\section{Viscosity and thermal conductivity of a dilute hard-sphere gas}

\subsection{Premises and conventions}

The gas consists of equal molecules of mass $m$, number density $n$ and mass density $\rho=mn$. They collide as smooth elastic spheres of diameter $d$. The gas is dilute, $nd^3\ll1$, so that only binary collisions count. Its velocity and temperature vary slowly along $z$, so that all fluxes are linear in the gradients. The flow velocity is $u(z)$ along $x$, a prime on $u$ or $T$ denotes $d/dz$, and the state is steady without external forces. The flux of $x$-momentum and the heat flux in the $+z$ direction define the coefficients:
\begin{equation}
\Pi_{xz}=-\eta\,u',\qquad q_z=-\kappa\,T'.
\label{eq:def}
\end{equation}
The specific heat $c_v$ is taken per unit mass. With $\theta=k_BT/m$, each velocity component of the local Maxwell distribution has variance $\theta$.

\subsection{Mean speed, crossing rate and free path}

Averaging the speed, and averaging $C_z$ over the molecules that move upward, gives
\begin{equation}
\bar v=\sqrt{\frac{8k_BT}{\pi m}},\qquad
\Gamma=n\int_0^\infty\frac{C_z\,e^{-C_z^2/2\theta}}{\sqrt{2\pi\theta}}\,dC_z
=n\sqrt{\frac{\theta}{2\pi}}=\frac{n\bar v}{4}.
\label{eq:flux}
\end{equation}
Here $\Gamma$ is the number of molecules crossing unit area per unit time from one side.

The relative velocity of two independent molecules has variance $2\theta$ per component, so its mean magnitude is $\sqrt2\,\bar v$. Two spheres collide when their centres approach within $d$, which gives the cross-section $\pi d^2$. A molecule therefore suffers $\sqrt2\,\pi d^2n\bar v$ collisions per unit time. The mean free path is the mean speed divided by this rate:
\begin{equation}
\lambda=\frac{1}{\sqrt2\,\pi d^2n}.
\label{eq:lambda}
\end{equation}

\subsection{Transport across a plane}

The elementary model adds three premises. First, the flight length $r$ since the last collision has the density $e^{-r/\lambda}/\lambda$, whatever the speed. Second, a molecule carries the mean momentum and mean energy belonging to the place of its last collision. Third, the one-way rates from above and below are equal, so no net particle flux accompanies the heat flux.

Molecules crossing at an angle $\vartheta$ to the normal contribute to the rate in proportion to $\cos\vartheta\sin\vartheta\,d\vartheta$. Their last collision lay at the normal distance $r\cos\vartheta$. Since $\langle r\rangle=\lambda$, the mean distance is
\begin{equation}
\langle r\cos\vartheta\rangle=
\lambda\,\frac{\int_0^{\pi/2}\cos^2\vartheta\sin\vartheta\,d\vartheta}
{\int_0^{\pi/2}\cos\vartheta\sin\vartheta\,d\vartheta}
=\lambda\,\frac{1/3}{1/2}=\frac{2\lambda}{3}.
\label{eq:height}
\end{equation}
For linear profiles, the mean property carried is the property at this mean distance. Upward minus downward transport of momentum is therefore
\begin{equation}
\Pi_{xz}=\frac{n\bar v}{4}\,m\left[u\!\left(z-\tfrac{2\lambda}{3}\right)
-u\!\left(z+\tfrac{2\lambda}{3}\right)\right]
=-\frac13\rho\bar v\lambda\,u'.
\label{eq:momentum}
\end{equation}
For heat, $mu$ is replaced by the mean thermal energy $\varepsilon(T)$ of a molecule, with $d\varepsilon/dT=mc_v$. The same difference gives $q_z=-\frac13\rho\bar v\lambda c_vT'$. Comparison with Eq.~(\ref{eq:def}) and insertion of Eqs.~(\ref{eq:flux}) and (\ref{eq:lambda}) yield
\begin{equation}
\eta_{\rm mfp}=\frac13\rho\bar v\lambda
=\frac{2}{3d^2}\sqrt{\frac{mk_BT}{\pi^3}},\qquad
\kappa_{\rm mfp}=\eta_{\rm mfp}c_v.
\label{eq:mfp}
\end{equation}
The density cancels because $\rho\propto n$ and $\lambda\propto1/n$. At fixed temperature both coefficients are thus independent of pressure. The viscosity varies as $\sqrt T$, and so does the conductivity if $c_v$ is constant.

\subsection{Coefficients from the Boltzmann equation}

The numerical factors change when the Boltzmann equation replaces the three added premises. Let $\mathbf C$ be the velocity relative to the flow and $f=f_0(1+\phi)$, where $f_0$ is the local Maxwell distribution. To first order in the gradients,
\begin{equation}
f_0X=\int\! d\mathbf C_1\!\int\! d\Omega\;
g\sigma f_0f_{01}\,\Delta\phi,\qquad
\Delta\phi=\phi'+\phi_1'-\phi-\phi_1 .
\label{eq:boltz}
\end{equation}
In this equation the subscript 1 marks the collision partner, primes mark values after the collision, and $g$ is the relative speed. The source $X$ follows from $C_z\,\partial_z\ln f_0$ at fixed laboratory velocity. For shear, and for a temperature gradient at uniform pressure with $u=0$, it is respectively
\begin{equation}
X_\eta=\frac{u'}{\theta}C_xC_z,\qquad
X_\kappa=\frac{T'}{T}C_zS,\qquad S=\frac{C^2}{2\theta}-\frac52 .
\label{eq:source}
\end{equation}

For hard spheres the impact parameter is $d\cos(\chi/2)$ at deflection angle $\chi$. The differential cross-section is then $\sigma=d^2/4$, so the relative velocity after a collision is isotropically distributed.

Multiply Eq.~(\ref{eq:boltz}) by a function $\psi(\mathbf C)$ and integrate over $\mathbf C$. The value is unchanged when the partners are exchanged, and $f_0f_{01}$ is conserved when a collision is reversed. Averaging the four equivalent forms gives
\begin{equation}
\int\psi Xf_0\,d\mathbf C=-[\psi,\phi],\qquad
[\psi,\phi]=\frac14\int\! d\mathbf C\,d\mathbf C_1\,d\Omega\;
g\sigma f_0f_{01}\,\Delta\psi\,\Delta\phi .
\label{eq:weak}
\end{equation}
The one-term approximation sets $\phi=-b\psi$, with $\psi$ equal to $C_xC_z$ or $C_zS$, and fixes $b$ by Eq.~(\ref{eq:weak}). Both choices leave density, flow velocity and temperature unchanged.

Write $\mathbf C=\mathbf G+\mathbf g/2$ and $\mathbf C_1=\mathbf G-\mathbf g/2$. Then $\mathbf G$ and $\mathbf g$ are independent, with variances $\theta/2$ and $2\theta$ per component. The calculations below use
\begin{equation}
\langle g^5\rangle=\frac{384}{\sqrt\pi}\,\theta^{5/2},\qquad
\langle G^2\rangle=\frac{3\theta}{2}.
\label{eq:g5}
\end{equation}

\paragraph{Viscosity.}
The pair sum of $C_xC_z$ is $2G_xG_z+g_xg_z/2$, so $\Delta\psi=(g_x'g_z'-g_xg_z)/2$. Over isotropic directions $\langle g_xg_z\rangle=0$ and $\langle g_x^2g_z^2\rangle=g^4/15$. Hence $\langle(\Delta\psi)^2\rangle=g^4/30$ and
\begin{equation}
[\psi,\psi]=\frac{n^2\pi d^2}{4}\frac{\langle g^5\rangle}{30}
=\frac{16}{5}\sqrt\pi\,n^2d^2\theta^{5/2}.
\end{equation}
The left side of Eq.~(\ref{eq:weak}) is $n\theta u'$, since $\langle C_x^2C_z^2\rangle=\theta^2$. Therefore $b=n\theta u'/[\psi,\psi]$. The momentum flux $\Pi_{xz}=m\int C_xC_zf\,d\mathbf C=-mn\theta^2b$ gives
\begin{equation}
\eta_1=\frac{5}{16d^2}\sqrt{\frac{mk_BT}{\pi}}
=\frac{5\pi}{32}\,\rho\bar v\lambda .
\label{eq:eta1}
\end{equation}

\paragraph{Thermal conductivity.}
Here the molecules have translational energy only, so $c_v=3k_B/2m$. The term $-\frac52C_z$ in $\psi$ drops out by momentum conservation. The pair sum of $C_zC^2$ is $2G_z(G^2+g^2/4)+g_z\,\mathbf G\cdot\mathbf g$, whence
\begin{equation}
\Delta\psi=\frac{g_z'\,\mathbf G\cdot\mathbf g'-g_z\,\mathbf G\cdot\mathbf g}{2\theta}.
\end{equation}
Averaged over all directions, each squared term in the numerator gives $g^4G^2/9$, and the product of the two terms gives $g^4G^2/27$. Thus
\begin{equation}
\langle(\Delta\psi)^2\rangle=\frac{2}{4\theta^2}\left(\frac19-\frac1{27}\right)g^4\langle G^2\rangle
=\frac{g^4}{18\theta},\qquad
[\psi,\psi]=\frac{16}{3}\sqrt\pi\,n^2d^2\theta^{3/2}.
\end{equation}
With $\langle C_z^2S^2\rangle=5\theta/2$, Eq.~(\ref{eq:weak}) yields $b=(5n\theta/2)(T'/T)/[\psi,\psi]$. Since $\langle C_z^2S\rangle=0$, the heat flux $q_z=\int\frac12mC^2C_zf\,d\mathbf C$ equals $-\frac52mn\theta^2b$. It follows that
\begin{equation}
\kappa_1=\frac{75k_B}{64d^2}\sqrt{\frac{k_BT}{\pi m}}
=\frac{15k_B}{4m}\,\eta_1=\frac52\,\eta_1c_v .
\label{eq:kappa1}
\end{equation}

\paragraph{Status of the one-term values.}
Let $\phi_*$ solve Eq.~(\ref{eq:boltz}) exactly. Its transport coefficient is proportional, with a positive factor, to $-\int X\phi_*f_0\,d\mathbf C=[\phi_*,\phi_*]$. The form $[\cdot,\cdot]$ is symmetric and nonnegative, so the Cauchy--Schwarz inequality gives
\begin{equation}
[\phi_*,\phi_*]\ge\frac{[\psi,\phi_*]^2}{[\psi,\psi]}
=\frac{\left(\int\psi Xf_0\,d\mathbf C\right)^2}{[\psi,\psi]} .
\end{equation}
The right side is the one-term value. Equations~(\ref{eq:eta1}) and (\ref{eq:kappa1}) are therefore lower bounds to the coefficients of the linearized hard-sphere Boltzmann equation. The viscosity factor $5\pi/32$ equals 0.491, compared with $1/3$ in Eq.~(\ref{eq:mfp}).

\subsection{Illustration: a methane model from 1 to 100 kPa}

Consider CH$_4$ at 300 K in a gap of 1 mm between parallel walls. The molecular mass is 16.04 amu. The model uses an assumed hard-sphere diameter of 0.4 nm and an assumed number of 6 classical quadratic degrees of freedom, three translational and three rotational. Hence $c_v=3k_B/m$, or 1560 J\,kg$^{-1}$\,K$^{-1}$, and $\bar v$ is 629 m\,s$^{-1}$. The ideal-gas law $n=p/k_BT$ and Eqs.~(\ref{eq:lambda}) and (\ref{eq:mfp}) give:

\begin{center}
\begin{tabular}{cccc}
\hline
$p$ (kPa) & $\rho$ (g\,m$^{-3}$) & $\lambda$ ($\mu$m) & $\rho\bar v\lambda/3$ ($\mu$Pa\,s)\\
\hline
1 & 6.43 & 5.83 & 7.86\\
10 & 64.3 & 0.583 & 7.86\\
100 & 643 & 0.0583 & 7.86\\
\hline
\end{tabular}
\end{center}

At the lowest pressure $\lambda$ is less than one hundredth of the gap, and at the highest pressure $nd^3$ is less than one hundredth. Because $\lambda$ falls and $n$ rises with pressure, both conditions hold throughout the range.

The mean-free-path conductivity is $\kappa_{\rm mfp}=\eta_{\rm mfp}c_v$, or 12.2 mW\,m$^{-1}$\,K$^{-1}$, at every pressure in the table. For elastic spheres of the same mass and diameter, Eq.~(\ref{eq:eta1}) gives a viscosity of 11.6 $\mu$Pa\,s. Equation~(\ref{eq:kappa1}) is not applied to this model, because its premise of purely translational energy excludes the rotational part of $c_v$.

The plot below shows the viscosities $\eta_{\rm mfp}$ and $\eta_1$ against temperature for spheres of fixed mass 16.04 amu and diameter 0.4 nm. Both rise as $\sqrt T$, and the one-term Boltzmann value exceeds the mean-free-path value by the same factor of 1.47 at every temperature.

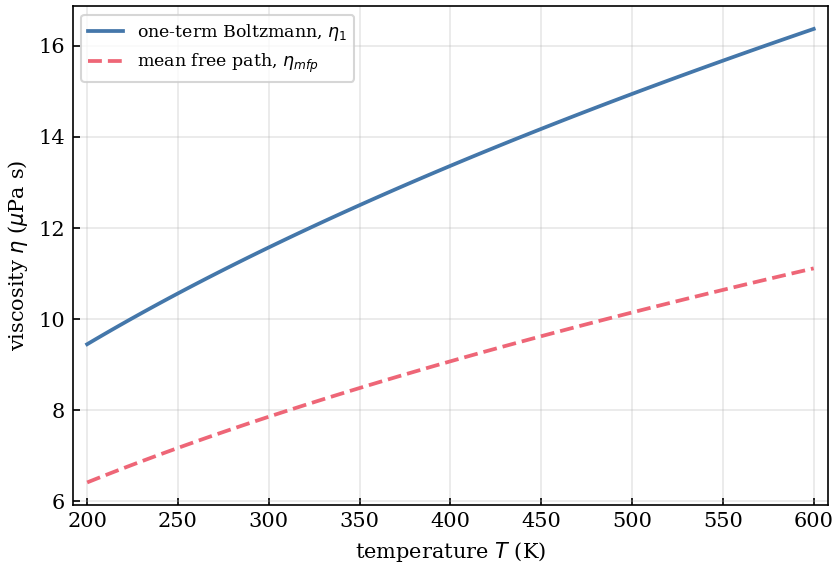

